\section*{Antibonding valence edges and the sign of the expansion coefficient}

A band gap widens on lattice expansion when its valence edge is an antibonding state that falls faster than the conduction edge. The derivation below treats a tight-binding model of zinc-blende CuCl, in which the Cl $p$ and Cu $d$ orbitals repel each other. It then applies the same algebra to the $s$--$p$ edge of a cubic $ABX_3$ crystal.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The lattice is static and expands uniformly. The lattice constant is $a$ and the Cu--Cl bond length is $d=\sqrt3\,a/4$, so $\mathrm d\ln d=\mathrm d\ln a$.
\item The basis is orthonormal and consists of Cl $s$, Cl $p$, Cu $s$ and Cu $d$ orbitals. Coupling acts between nearest neighbours, and spin--orbit coupling is left out.
\item All on-site energies shift by the same function of $d$. This common shift cancels in the gap, so energies are measured from it and the on-site values $\varepsilon_p$ and $\varepsilon_d$ are constants.
\item The $p$--$d$ couplings $V_\sigma$ and $V_\pi$ both follow Harrison's scaling $d^{-7/2}$. The $s$--$s$ coupling $V_{ss}$ follows $d^{-2}$.
\item Both band edges lie at $\Gamma$. The 18 valence electrons per formula unit fill the lower $s$ level and the eight $p$--$d$ bands. The conduction edge is the upper $s$ level.
\end{enumerate}

\subsection*{2. The coupling on one bond}

Let $\mathbf u$ be the unit vector from Cl to Cu. Write the angular part of a $d$ orbital as $\hat{\mathbf r}\cdot Q\hat{\mathbf r}$, where $Q$ is a symmetric traceless matrix with $\operatorname{tr}Q^2=3/2$. All five $d$ orbitals then have the same norm, and the overlap of two of them is $\tfrac23\operatorname{tr}(QQ')$. For $d_{yz}$ the nonzero elements are $Q_{yz}=Q_{zy}=\sqrt3/2$.

Relative to the bond, the $\sigma$ orbital has $Q_\sigma=(3\mathbf u\mathbf u^{T}-1)/2$. A $\pi$ orbital along a unit vector $\mathbf t\perp\mathbf u$ has $Q_{\mathbf t}=\tfrac{\sqrt3}{2}(\mathbf u\mathbf t^{T}+\mathbf t\mathbf u^{T})$. The components of a general $d$ orbital are therefore
\begin{equation}
\tfrac23\operatorname{tr}(QQ_\sigma)=\mathbf u\cdot Q\mathbf u,\qquad
\tfrac23\operatorname{tr}(QQ_{\mathbf t})=\tfrac{2}{\sqrt3}\,\mathbf t\cdot Q\mathbf u .
\end{equation}
The orbital $p_i$ has components $u_i$ along the bond and $t_i$ across it. Axial symmetry couples $\sigma$ to $\sigma$ with strength $V_\sigma$ and $\pi$ to the parallel $\pi$ with strength $V_\pi$. The remaining $\delta$ components of the $d$ orbital have no $p$ partner. Summing over two perpendicular directions $\mathbf t$ with $\sum_{\mathbf t}t_it_j=\delta_{ij}-u_iu_j$ gives
\begin{equation}
h_i(\mathbf u)=V_\sigma u_i(\mathbf u\cdot Q\mathbf u)
+\tfrac{2}{\sqrt3}V_\pi\left[(Q\mathbf u)_i-u_i(\mathbf u\cdot Q\mathbf u)\right].
\end{equation}

\subsection*{3. The sum over four bonds at $\Gamma$}

At $\Gamma$ every Bloch phase equals 1, so the matrix element is the plain sum of $h_i$ over the four bonds. Their directions are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each divided by $\sqrt3$. They satisfy
\begin{equation}
\sum u_i=0,\qquad \sum u_iu_j=\tfrac43\delta_{ij},\qquad
\sum u_iu_ju_k=\frac{4}{3\sqrt3}\,|\epsilon_{ijk}| .
\end{equation}
The last sum is nonzero when $i,j,k$ are all different, because each bond then has $u_xu_yu_z=1/(3\sqrt3)$. If two indices coincide, $u_j^2=1/3$ reduces the sum to a multiple of $\sum u_i=0$.

The term $(Q\mathbf u)_i$ sums to zero. For $i=x$ the other terms leave
\begin{equation}
\sum h_x=\frac{8}{3\sqrt3}\,Q_{yz}\left(V_\sigma-\frac{2}{\sqrt3}V_\pi\right).
\end{equation}
Thus $p_x$ couples to $d_{yz}$, and by cyclic permutation $p_y$ couples to $d_{zx}$ and $p_z$ to $d_{xy}$. Inserting $Q_{yz}=\sqrt3/2$ gives the strength
\begin{equation}
W=\frac43\left(V_\sigma-\frac{2}{\sqrt3}V_\pi\right).
\end{equation}
The two $d$ orbitals with diagonal $Q$ do not couple and stay at $\varepsilon_d$.

The $s$ levels stay separate as well. Coupling between $s$ and $p$ is proportional to $\sum u_i=0$. Coupling between $s$ and $d$ is proportional to $\sum\mathbf u\cdot Q\mathbf u=\tfrac43\operatorname{tr}Q=0$.

\subsection*{4. The valence edge}

Each $p$--$d$ pair has the Hamiltonian
\begin{equation}
H=\begin{pmatrix}\varepsilon_p&W\\ W&\varepsilon_d\end{pmatrix}.
\end{equation}
Its characteristic equation is $(E-\varepsilon_p)(E-\varepsilon_d)=W^2$. The upper root is
\begin{equation}
E_v=\frac{\varepsilon_p+\varepsilon_d}{2}+S,\qquad
S=\sqrt{\frac{(\varepsilon_d-\varepsilon_p)^2}{4}+W^2}.
\end{equation}
For $W\neq0$ we have $S>|\varepsilon_d-\varepsilon_p|/2$. Hence $E_v$ lies above both on-site energies and above the uncoupled $d$ orbitals. It is the highest filled level at $\Gamma$.

To see that this state is antibonding, let $c_p$ and $c_d$ be its real normalized amplitudes. The eigenvalue equations give $c_p^2=Wc_pc_d/(E_v-\varepsilon_p)$ and $c_d^2=Wc_pc_d/(E_v-\varepsilon_d)$. Adding them, and using the characteristic equation together with $2E_v-\varepsilon_p-\varepsilon_d=2S$, yields
\begin{equation}
1=Wc_pc_d\,\frac{2S}{W^2}
\quad\Longrightarrow\quad c_pc_d=\frac{W}{2S}.
\end{equation}
The coupling energy of the state is $2c_pc_dW=W^2/S>0$. A positive coupling energy is what \emph{antibonding} means here.

\subsection*{5. The derivative with respect to bond length}

Both $V_\sigma$ and $V_\pi$ scale as $d^{-7/2}$, so $W$ does too, and $\mathrm dW/\mathrm d\ln d=-\tfrac72W$. With constant on-site energies the chain rule gives
\begin{equation}
D_v\equiv\frac{\mathrm dE_v}{\mathrm d\ln d}
=\frac{W}{S}\frac{\mathrm dW}{\mathrm d\ln d}
=-\frac72\,\frac{W^2}{S}<0 .
\end{equation}
Expansion weakens the repulsion, and the valence edge falls.

The conduction edge is the upper level of a similar pair. At $\Gamma$ the four bonds give an $s$--$s$ coupling $4V_{ss}$. If the two $s$ energies differ by $\Delta_s$, the same differentiation with exponent 2 gives
\begin{equation}
D_c\equiv\frac{\mathrm dE_c}{\mathrm d\ln d}
=-\frac{32V_{ss}^2}{\sqrt{\Delta_s^2/4+16V_{ss}^2}}\le0 .
\end{equation}
This edge also falls, which works against the opening of the gap. For $E_g=E_c-E_v$ the expansion coefficient is
\begin{equation}
A\equiv\frac{\mathrm dE_g}{\mathrm d\ln d}=D_c-D_v
=\frac72\,\frac{W^2}{S}-|D_c| .
\end{equation}
The gap opens on expansion if and only if $|D_c|<\tfrac72W^2/S$. A nonbonding conduction edge has $D_c=0$ and meets this condition for every $W\neq0$. A nearly nonbonding edge meets it as long as $|D_c|$ stays below the stated bound.

\subsection*{6. The $s$--$p$ edge of cubic $ABX_3$}

Consider the $s$ orbital on $B$ and the $p$ orbitals on $X$ at the zone corner $R$, with nearest-neighbour coupling of magnitude $|V|$. Along each cubic axis the $p$ orbital pointing at $B$ couples with opposite signs to its two $B$ neighbours. The Bloch phases on the two sides are $\mathrm i$ and $-\mathrm i$, so the contributions add to magnitude $2|V|$. Three axes give a total squared coupling $M^2=3(2V)^2$. If the upper level is the valence edge,
\begin{equation}
E_v=\frac{\varepsilon_s+\varepsilon_p}{2}
+\sqrt{\frac{(\varepsilon_p-\varepsilon_s)^2}{4}+M^2}.
\end{equation}
With $V\propto d^{-2}$ and fixed on-site energies,
\begin{equation}
\frac{\mathrm dE_v}{\mathrm d\ln d}
=-\frac{2M^2}{\sqrt{(\varepsilon_p-\varepsilon_s)^2/4+M^2}}<0
\qquad(V\neq0).
\end{equation}
The gap again opens when the conduction edge falls more slowly than this.

\subsection*{7. From bond length to temperature and pressure}

Regard the gap as a function of temperature $T$ and bond length $d$. At constant pressure $P$,
\begin{equation}
\left(\frac{\partial E_g}{\partial T}\right)_P
=\left(\frac{\partial E_g}{\partial T}\right)_d+A\,\alpha_L,
\qquad \alpha_L=\left(\frac{\partial\ln a}{\partial T}\right)_P .
\end{equation}
The first term contains the effect of lattice vibrations at fixed bond length. The second is the expansion part, evaluated here with the static-lattice $A$. For $\alpha_L>0$ it has the sign of $A$.

The bulk modulus is $B=-\,\mathrm dP/\mathrm d\ln\Omega$, where $\Omega\propto d^3$ is the volume. Hence $\mathrm d\ln d=-\mathrm dP/(3B)$, and in the static lattice
\begin{equation}
\frac{\mathrm dE_g}{\mathrm dP}=-\frac{A}{3B}.
\end{equation}
A gap that opens on expansion closes under pressure.

\subsection*{8. Numerical illustration: a model of CuCl}

The compiled room-temperature lattice constant of CuCl is 5.4202 \AA\ (arXiv:1206.3780), so the bond length is $d=$ 2.35 \AA. At this bond length the model has the assumed parameters $V_\sigma=$ −0.6 eV, $V_\pi=$ 0.3 eV, $\varepsilon_d-\varepsilon_p=$ 2 eV and $D_c=$ −1 eV.

\begin{enumerate}
\item The coupling is $W=$ −1.26 eV, and the root is $S=$ 1.61 eV.
\item The valence edge has $D_v=$ −3.46 eV. This exceeds $D_c$ in magnitude, so the gap opens.
\item The expansion coefficient is $A=D_c-D_v=$ 2.46 eV.
\end{enumerate}

With an assumed $\alpha_L=$ 10⁻⁵ K$^{-1}$, the expansion part of the temperature coefficient is 0.0246 meV/K. Heating by 100 K then contributes 2.46 meV to the gap. Recomputing the square root at the expanded bond length, with $E_c$ linear in $\ln d$, gives 2.45 meV. The two values agree within one percent.

The compiled bulk modulus of CuCl is 38.1 GPa (Gopakumar 2017, temperature not stated). With it the pressure coefficient is −21.5 meV/GPa. These gap coefficients belong to the model with its assumed parameters. Their signs follow from $|D_c|<|D_v|$: the expansion part raises the gap on heating, and pressure lowers it.

The plot below shows $A$ against the coupling strength $|W|$ for three values of $D_c$, with $\varepsilon_d-\varepsilon_p$ held at 2 eV. With a nonbonding conduction edge $A$ is positive for every $W\neq0$, whereas a falling conduction edge requires a minimum coupling before the gap opens on expansion. For the model's $D_c=$ −1 eV this threshold is $|W|=$ 0.574 eV, well below the model's coupling marked by the vertical line.

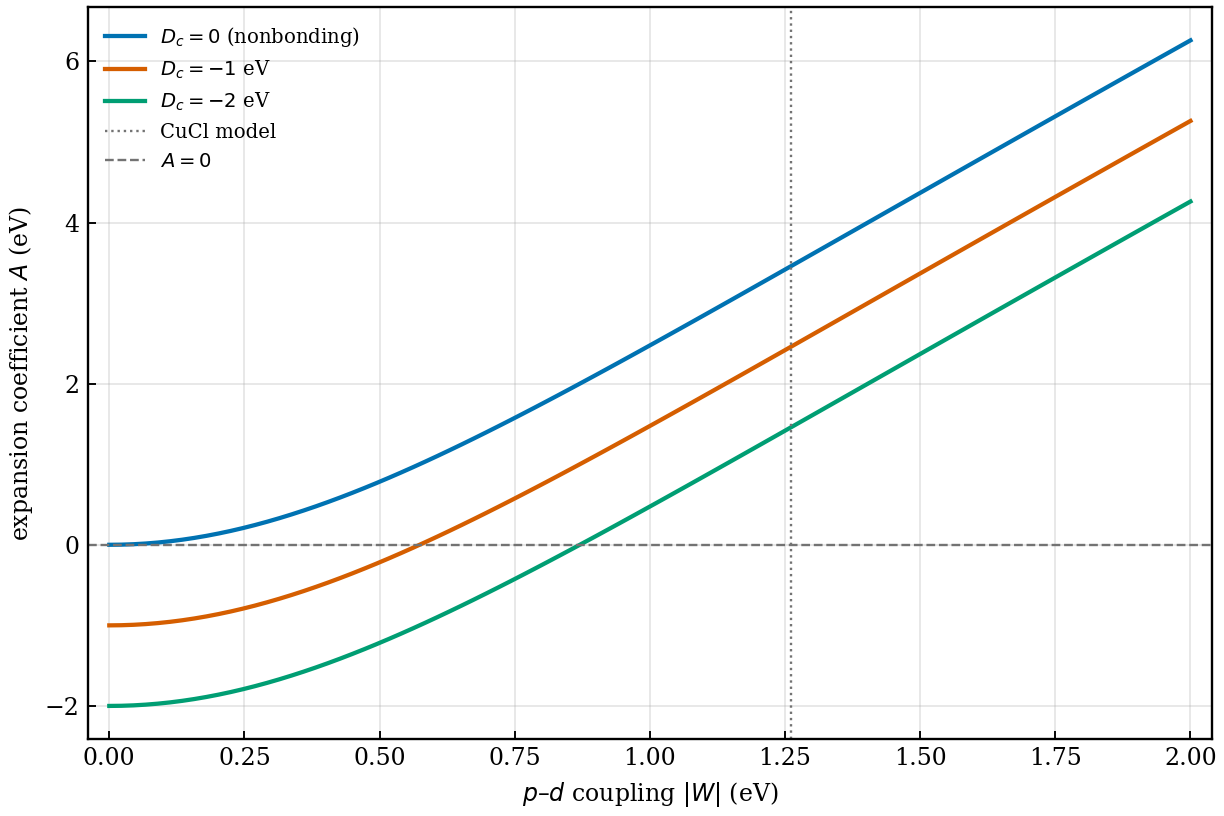

